# Regeneration of iron in a still slurry film

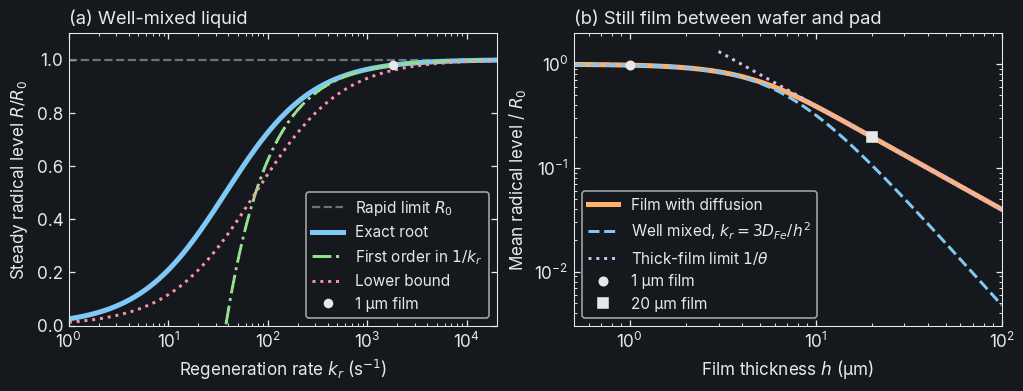

**The claim:** "A still film of slurry is a well-mixed liquid with slower regeneration. Find the effective rate from diffusion, and the mixed formula gives the radical level at any thickness."

The system is a model of an acidic tungsten-polishing slurry at 25 °C, with rough rate constants. Peroxide oxidizes Fe²⁺ and makes hydroxyl radicals; the resulting Fe³⁺ must be reduced before it can take part again. $R_0$ is the radical level when all iron is kept ferrous.

**1. The rate that regeneration must beat**

In panel (a), find where the green dash-dotted curve meets the bottom axis, then go straight up to the solid blue curve. The height there is what two equal, opposing rates would leave. One is regeneration, $k_r$; the other is the oxidation of Fe²⁺ by peroxide, $q$. Iron itself removes only 0.2% of the radicals, so the radical level follows the ferrous fraction:

$$\frac{R}{R_0}\approx\frac{k_r}{k_r+q}.$$

The green curve is the expansion of this for fast regeneration, $1-q/k_r$, so its foot marks $q$.

**2. Where the claim holds**

Panel (b) lets the wafer do all the regeneration, reducing every Fe³⁺ ion that reaches it. The pad is inert. The effective rate $k_r=3D_{\rm Fe}/h^2$, with $D_{\rm Fe}=600$ µm²/s, is chosen to match the small loss in a thin film. For $h=1$ µm it gives 1800 s⁻¹, and the white circle has the same height in both panels. Up to a few micrometres, the dashed blue and orange curves run together.

**3. Where it fails**

Now compare the slopes at the right of panel (b). Over the last decade of thickness, orange falls by one decade, while dashed blue falls by nearly two. No constant factor in $3D_{\rm Fe}/h^2$ can repair a wrong power of $h$.

The dotted purple line shows what is missing. Follow it up to the level $10^0$: it gets there at a thickness of about 4 µm. Call this length $\ell$. Along the line, the mean level is $\ell/h$, as if a layer of thickness $\ell$ were fully active and the rest of the film empty. The white square tests this: its height times 20 µm gives the same length.

The layer is set by how far Fe²⁺ diffuses from the wafer before peroxide oxidizes it, $\ell=\sqrt{D_{\rm Fe}/q}$. Hence

$$q=\frac{D_{\rm Fe}}{\ell^2}\approx\frac{600}{4^2}\approx 38\ \text{s}^{-1},$$

which can be checked against the green foot in panel (a). A length from one panel has returned a rate in the other.

Thickening the film adds inactive liquid but leaves the layer at the wafer intact, so the wafer goes on supplying Fe²⁺ at the same rate. The effective rate $3D_{\rm Fe}/h^2$ instead assumes transport across the full thickness, which makes the supply per wafer area fall as $1/h$. Averaging over the film brings a further $1/h$ in both cases: one power of $h$ for orange, two for dashed blue. To reproduce the orange curve at large $h$, the effective rate would have to be $\sqrt{D_{\rm Fe}\,q}/h$. That rate contains $q$, so it is no longer a property of transport alone.

**4. What the layer changes**

Since $q$ is proportional to the peroxide concentration, more peroxide makes the active layer thinner. Doubling it from 0.60 to 1.2 M raises $R_0$ from 0.29 to 0.36 nM, a factor of about 1.24, but shrinks $\ell$ by $\sqrt2$. In a thick film the mean radical level therefore changes by

$$\frac{1.24}{\sqrt2}\approx0.88.$$

The sign depends on how many radicals peroxide itself removes. Above 0.37 M it removes more than half, so $R_0$ rises more slowly than the square root of the peroxide concentration, and the thinning layer wins. Below 0.37 M, added peroxide raises the mean. Right beside the wafer, the level rises in either case.

This modest drop belongs to the simple model, which omits the reactions of HO₂• and superoxide with iron. With rough constants, those reactions put the mean level at 20 µm anywhere from about 0.16 to 0.32 of $R_0$, so they could hide or reverse the effect. Stirring by the moving pad would also weaken the layering.